**Question.** A uniform water film 300 nm thick is left on a 0.65 mm sapphire wafer after an immersion scan, and it evaporates before the next exposure. If the latent heat comes from the free wafer alone, I get

$$\Delta T_0=-\frac{\rho_w L_v h}{\rho_s c_s H},\qquad u_0=\alpha_s r\,\Delta T_0 .$$

How does this scale, where does each parameter leave the simple regime, and what is the displacement at $r=$ 75 mm?

---

**Answer.** In the model below the wafer point moves inward by 138 nm in your limit, and by 132 nm with the leading corrections.

## Premises and signs

The wafer and its surroundings start at $T_0=$ 300 K. $\Delta T$ is the final minus the initial wafer temperature, and $u$ is positive outward. The film evaporates at a constant rate during a time $t_e$, stays at the temperature of the wafer surface, and has constant $L_v$. The surroundings return heat at a rate $G$ per area and kelvin. The wafer is free to contract, its in-plane expansion is isotropic, and $r$ lies many thicknesses inside the rim.

If the earlier layer was printed at $T_0$ and the projected image is not rescaled, the new pattern sits at $-u$ relative to the old one after rewarming, to first order in the strain. An inward wafer displacement thus becomes an outward overlay error.

## Dimensional analysis

Write $\ell=\rho_wL_v$, $C_w=\rho_wc_w$ and $C_s=\rho_sc_s$, all per volume. The thermal problem contains $\Delta T,\ell,C_w,C_s,h,H,k,G,t_e$, where $k$ is the wafer's thermal conductivity. Nine quantities in four independent dimensions (energy, length, time, temperature) leave five groups. The film enters through $\ell h$ and $C_wh$, which reduces the result to

$$u=u_0\,\Phi(w,x,s),\qquad w=\frac{C_wh}{C_sH},\quad x=\frac{Gt_e}{C_sH},\quad s=\frac{C_sH^2}{kt_e}.$$

Here $w$ compares the heat capacities of film and wafer, $x$ compares evaporation time with heat-exchange time, and $s$ compares diffusion time through the wafer with evaporation time. None of them contains $L_v$, $\alpha_s$ or $r$, so $u$ is proportional to each of these three within the model.

## Film heat capacity and heat exchange

Take $s\to0$, a wafer of uniform temperature. Let $y$ be the evaporated fraction and $\theta=(T-T_0)/|\Delta T_0|$. The energy balance is

$$[1+w(1-y)]\frac{d\theta}{dy}=-1-x\theta,\qquad \theta(0)=0.$$

Separating variables and integrating to $y=1$ gives

$$\Phi(w,x,0)=f(w,x)=\frac{1-(1+w)^{-x/w}}{x}=1-\frac{w+x}{2}+\dots$$

Your estimate is the limit in which both groups vanish. The two one-parameter cases are:

- **No exchange**, $x\to0$: $f=\ln(1+w)/w$. This is $1-w/2$ for small $w$ and $(\ln w+1/w)/w$ for large $w$. The heat capacities match at $w=1$, where the formula gives a drop of $(\ell/C_w)\ln2$.
- **Light film**, $w\to0$: $f=(1-e^{-x})/x$. This is $1-x/2$ for small $x$ and $1/x$ for large $x$, with a relative correction $-e^{-x}$. The leading forms $1$ and $1/x$ meet at $x=1$.

For large $x$ the displacement becomes $-\alpha_s r\,\ell h/(Gt_e)$, which no longer depends on the wafer's thickness or heat capacity.

## Conduction through the wafer

Now let $w,x\to0$ and keep $s$. Cooling from the film side makes the wafer bend, which adds to the contraction of that side. Let $\zeta$ run from 0 at the back to 1 at the film side, and let $g(\zeta)$ be the temperature change divided by its thickness average. In a free plate with uniform elastic constants, the strain is linear in $\zeta$. Zero net force and zero net moment then give the film-side factor

$$\Phi(0,0,s)=1+6\int_0^1 g(\zeta)\left(\zeta-\tfrac12\right)d\zeta .$$

**Slow evaporation, small $s$.** After the initial transient, every depth cools at the same rate. The heat equation with an insulated back then gives a parabola:

$$g=1+\frac s2\left(\zeta^2-\frac13\right)\quad\Rightarrow\quad \Phi=1+\frac s4 .$$

**Fast evaporation, large $s$.** The cold stays near the film side. Heat removed a time $t'$ earlier has a mean depth $2\sqrt{Dt'/\pi}$, with $D=k/C_s$. Averaging over $0<t'<t_e$ gives $\bar d=\tfrac43\sqrt{Dt_e/\pi}$. The integral above equals $\tfrac12-\bar d/H$, so

$$\Phi=4-\frac{6\bar d}{H}=4-\frac{8}{\sqrt{\pi s}} .$$

Film-side displacement therefore tends to four times your estimate. The small-$s$ line $1+s/4$ reaches this limit at $s=12$, which I take as the crossover. The fast limit also requires $(w+x)\sqrt s\ll1$, so that the film's heat capacity and the exchanged heat stay small on the scale of the cooled layer.

## Numbers for your case

The conductivity is $k=$ 30 W/(m K), a compiled value at 300 K (Toher 2017). The other parameters are assumed, so the results belong to this model wafer:

- Wafer: $\rho_s=$ 4000 kg/m³, $c_s=$ 750 J/(kg K), $\alpha_s=$ 5 ppm/K.
- Water: $\rho_w=$ 1000 kg/m³, $L_v=$ 2.4 × 10⁶ J/kg, $c_w=$ 4200 J/(kg K).
- Process: $t_e=$ 10 s, $G=$ 20 W/(m² K).

| Quantity | Value |
|---|---|
| $\Delta T_0$ | −0.369 K |
| $u_0$ | −138 nm |
| $w$ | 6.46 × 10⁻⁴ |
| $x$ | 0.103 |
| $s$ | 0.00422 |
| $f(w,x)$ | 0.950 |
| $u_0\,[f(w,x)+s/4]$ | −132 nm |

The last line adds the first-order bending term and drops products such as $xs$ and $ws$. Of the three leading corrections, heat exchange is the largest here.

## Where the crossovers lie

Each row varies one parameter and keeps the others at the values above, except where a limit is stated.

| Parameter | Below the crossover | Above the crossover | Crossover |
|---|---|---|---|
| $h$, with $G\to0$ | $u\propto h$ | logarithmic in $h$ | $C_sH/C_w=$ 0.464 mm |
| $G$ | $u\to u_0$ | $u\propto1/G$ | $C_sH/t_e=$ 195 W/(m² K) |
| $t_e$, short end | $u\to4u_0$ | $u\to u_0$ | $C_sH^2/(12k)=$ 0.00352 s |
| $t_e$, long end | $u\to u_0$ | $u\propto1/t_e$ | $C_sH/G=$ 97.5 s |
| $k$, with $G\to0$ | $u\to4u_0$ | $u\to u_0$ | $C_sH^2/(12t_e)=$ 0.0106 W/(m K) |
| $H$ | independent of $H$ | $u\to u_0\propto1/H$ | $Gt_e/C_s=$ 0.0667 mm |

The limit $u\to u_0$ in the row for $H$ holds for $s\ll1$, and the $4u_0$ entries require $(w+x)\sqrt s\ll1$. For thick films and strong exchange the conditions are:

- **Thick films.** At the crossover in $h$ the formula gives a drop of 396 K, more than $T_0$ itself. The logarithmic branch is thus a mathematical limit of the constant-coefficient model, not a state this wafer can reach.
- **Strong exchange.** The $1/G$ law assumes a nearly uniform wafer temperature, hence $GH/k\ll1$. In your case $GH/k=$ 4.33 × 10⁻⁴.

Thickness also changes the sign of the total correction. The reductions $w/2$ and $x/2$ fall as $1/H$, while the bending term $s/4$ grows as $H^2$. They cancel to first order at

$$H_c=\left[\frac{2kt_e\,(Gt_e+C_wh)}{C_s^2}\right]^{1/3},$$

which is 2.38 mm. Your wafer is thinner, so the simple estimate overstates its displacement. Your evaporation time also lies between the two crossovers in $t_e$, on the plateau where $u_0$ sets the scale.

Evaporation time $t_e$ is varied in the plot of $u/u_0$, with $h=$ 300 nm, $H=$ 0.65 mm, $k=$ 30 W/(m K) and $G=$ 20 W/(m² K) held fixed; one curve contains only conduction through the wafer, the other only the film's heat capacity and heat exchange. The conduction curve falls from nearly 4 to 1 as evaporation slows, while the exchange curve stays close to 1 until it bends down towards $1/t_e$. Your case lies between these two changes, where both curves are close to 1.

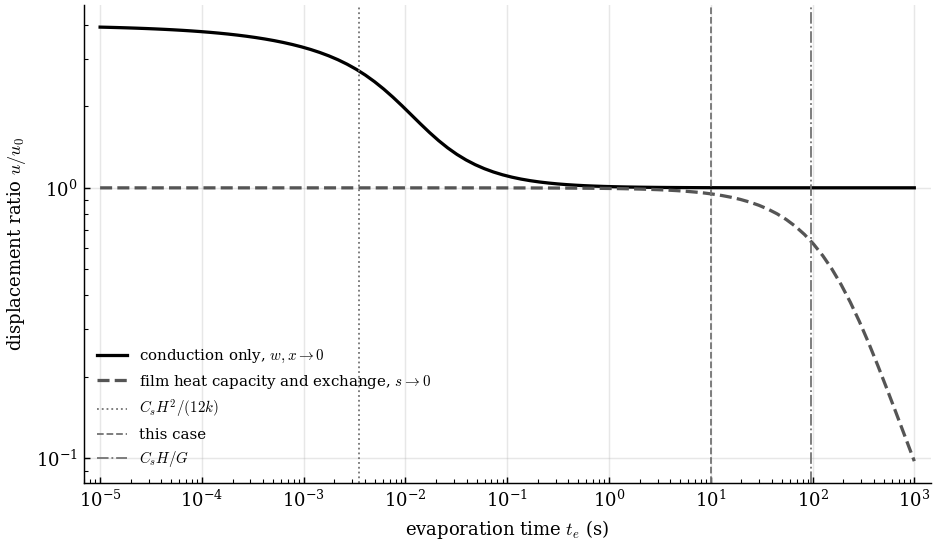

